\section{Purge time of a chamber with nearly saturated walls}

The first calculation below is \emph{wrong}: it applies the linear wall law to walls near saturation, and so overestimates the time needed to pump H$_2$O out of a model load chamber.

\subsection{Model}

The vapour is an ideal gas of uniform number density $n$ and pressure $p=nk_BT$, at the wall temperature $T$. The chamber has volume $V$, wall area $A$ and constant pumping speed $Q$ (volume per time), and no water enters it. Molecules of mass $m$ strike the wall with flux $nv/4$, where $v=(8k_BT/\pi m)^{1/2}$. The wall has $N_s$ identical, independent sites per unit area, each holding at most one molecule; a fraction $\theta$ is occupied. A molecule sticks with probability $s$ on an empty site, rebounds from an occupied one, and desorbs intact after a mean residence time $t_r$. Conservation of molecules gives
\begin{equation}
\frac{d}{dt}\left(Vn+AN_s\theta\right)=-Qn .
\label{eq:balance}
\end{equation}
Wall exchange is taken to be fast, so adsorption and desorption balance at each instant, including the start. Define
\begin{equation}
\tau_0=\frac{V}{Q},\qquad
\beta=\frac{Asvt_r}{4V},\qquad
x=\frac{svt_r}{4N_s}\,n ,
\end{equation}
so that $AN_sx=\beta Vn$. Subscripts 0 and 1 on $p$, $n$, $x$ and $\theta$ mark the start and end of the purge.

Take $V=0.02$~m$^3$, $A=0.5$~m$^2$, $Q=0.01$~m$^3$/s, $T=300$~K and $m=18$~amu, with a purge from $p_0=2$~Pa to $p_1=0.01$~Pa. The wall parameters $s=0.1$, $t_r=0.1$~s and $N_s=10$~nm$^{-2}$ are assumed, so the results belong to this model wall. Then $v=594$~m/s, $\tau_0=2$~s and $\beta=37.1$.

\subsection{The wrong attempt}

Equate an adsorption flux $snv/4$ to the desorption flux $N_s\theta/t_r$:
\begin{equation}
\theta=x \qquad \text{(wrong here)}.
\label{eq:faulty}
\end{equation}
Equation~\eqref{eq:balance} becomes $V(1+\beta)\,dn/dt=-Qn$, so $n=n_0e^{-t/\tau_{\mathrm{lin}}}$ with
\begin{equation}
\tau_{\mathrm{lin}}=\frac{V}{Q}\left(1+\frac{Asvt_r}{4V}\right)=76.3~\mathrm{s}.
\label{eq:linear}
\end{equation}
The purge time would be
\begin{equation}
t_{\mathrm{lin}}=\tau_{\mathrm{lin}}\ln\frac{p_0}{p_1}=404~\mathrm{s}
\qquad \text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection{The symptom}

Count the molecules that this solution sends through the pump, in units of a full wall layer $AN_s$:
\begin{equation}
\frac{Q}{AN_s}\int_0^{t_{\mathrm{lin}}}n\,dt
=\frac{V(1+\beta)(n_0-n_1)}{AN_s}=73.3.
\end{equation}
The gas initially holds $Vn_0/(AN_s)=1.93$ layers and the wall at most one, a total of at most 2.93. The pump has removed 25 times the largest amount of water the chamber could have contained.

\subsection{The faulty line}

Equation~\eqref{eq:faulty} omits the probability $1-\theta$ that an arriving molecule finds an empty site. This requires $x\ll1$. Here $x=1$ at $p=0.0279$~Pa, and the purge starts at $x_0=71.7$, for which Eq.~\eqref{eq:faulty} gives an occupied fraction above one.

\subsection{The mended derivation}

With site blocking restored, the coverage obeys the Langmuir equation
\begin{equation}
N_s\frac{d\theta}{dt}=\frac{snv}{4}(1-\theta)-\frac{N_s\theta}{t_r},
\label{eq:langmuir}
\end{equation}
and fast exchange gives
\begin{equation}
\theta=\frac{x}{1+x},\qquad \frac{d\theta}{dx}=\frac{1}{(1+x)^2}.
\end{equation}
The coverage falls from $\theta_0=0.986$ to $\theta_1=0.264$. Equation~\eqref{eq:balance} now reads
\begin{equation}
\frac{dx}{dt}=-\frac{x}{\tau(x)},\qquad
\tau(x)=\tau_0\left[1+\frac{\beta}{(1+x)^2}\right].
\label{eq:local}
\end{equation}
The wall delays pumping through the slope of its isotherm: a nearly full wall releases little water as the pressure drops. The initial decay time is $\tau(x_0)=2.01$~s, within one per cent of $\tau_0$, and Eq.~\eqref{eq:linear} is recovered as $x\to0$.

Separate the variables and use
\begin{equation}
\frac{dx}{x(1+x)^2}=\left(\frac{1}{\theta}-1\right)d\theta .
\end{equation}
The purge time is
\begin{equation}
t_p=\tau_0\left[\ln\frac{p_0}{p_1}
+\beta\left(\ln\frac{\theta_0}{\theta_1}-\theta_0+\theta_1\right)\right]
=54.8~\mathrm{s}.
\label{eq:right}
\end{equation}
The pump now removes $V(n_0-n_1)/(AN_s)+\theta_0-\theta_1=2.64$ layers, which is less than the initial content.

The fast-exchange premise is consistent with this solution. At fixed $x$, Eq.~\eqref{eq:langmuir} relaxes $\theta$ in a time $t_r/(1+x)$. By the inequality of arithmetic and geometric means, its ratio to the decay time satisfies
\begin{equation}
\frac{t_r}{(1+x)\,\tau(x)}
=\frac{t_r/\tau_0}{(1+x)+\beta/(1+x)}
\le\frac{t_r}{2\tau_0\sqrt{\beta}}=0.41\,\% .
\end{equation}

\subsection{Size of the error}

Subtracting Eq.~\eqref{eq:right} from Eq.~\eqref{eq:wrong} gives
\begin{equation}
\Delta t=t_{\mathrm{lin}}-t_p
=\tau_0\beta\left[\ln\frac{1+x_0}{1+x_1}+\theta_0-\theta_1\right],
\end{equation}
which is positive for $p_1<p_0$, since then $x_0>x_1$ and $\theta_0>\theta_1$. In the model chamber the linear law overestimates the purge time by 349~s, a factor of 7.4. For the same starting pressure, the error depends on the target as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$p_1$ (Pa) & $t_{\mathrm{lin}}$ (s) & $t_p$ (s) & $\Delta t$ (s) & $t_{\mathrm{lin}}/t_p$ \\
\hline
0.1 & 228 & 8.06 & 220 & 28 \\
0.01 & 404 & 54.8 & 349 & 7.4 \\
0.001 & 580 & 193 & 386 & 3.0 \\
\hline
\end{tabular}
\end{center}

As $p_1\to0$, both times diverge and their ratio tends to one, while $\Delta t$ rises to $\tau_0\beta[\ln(1+x_0)+\theta_0]=392$~s. A low final coverage therefore does not remove the excess accumulated near saturation. Equation~\eqref{eq:local} also gives $\tau_{\mathrm{lin}}/\tau(x)\le(1+x)^2$, and hence
\begin{equation}
1<\frac{t_{\mathrm{lin}}}{t_p}\le(1+x_0)^2 .
\end{equation}
Within the model, the linear law thus holds for every target pressure when the \emph{initial} state satisfies $x_0=svt_rn_0/(4N_s)\ll1$.

Where in the purge does the error arise? The plot shows $t_{\mathrm{lin}}$, $t_p$ and their difference $\Delta t$ against the target pressure $p_1$ for the model chamber, with the start fixed at $p_0=2$~Pa. Most of the excess builds up above 0.0279~Pa, where $x>1$ and the wall is more than half full; well below that pressure the two times run parallel, and $\Delta t$ levels off at 392~s.

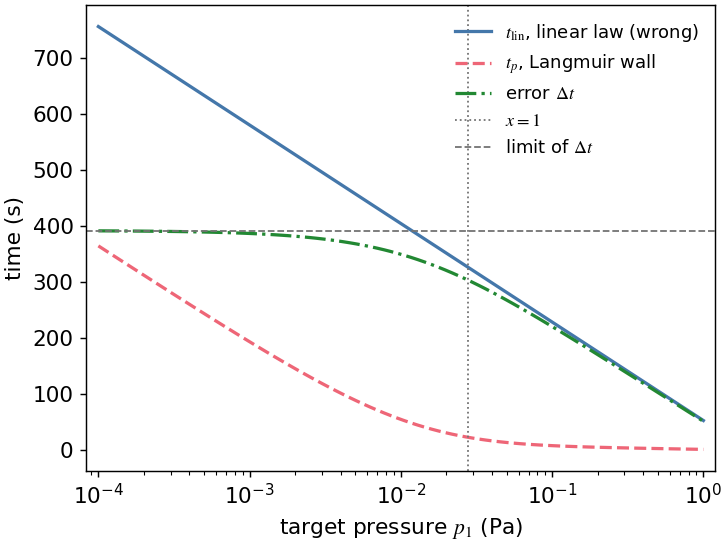

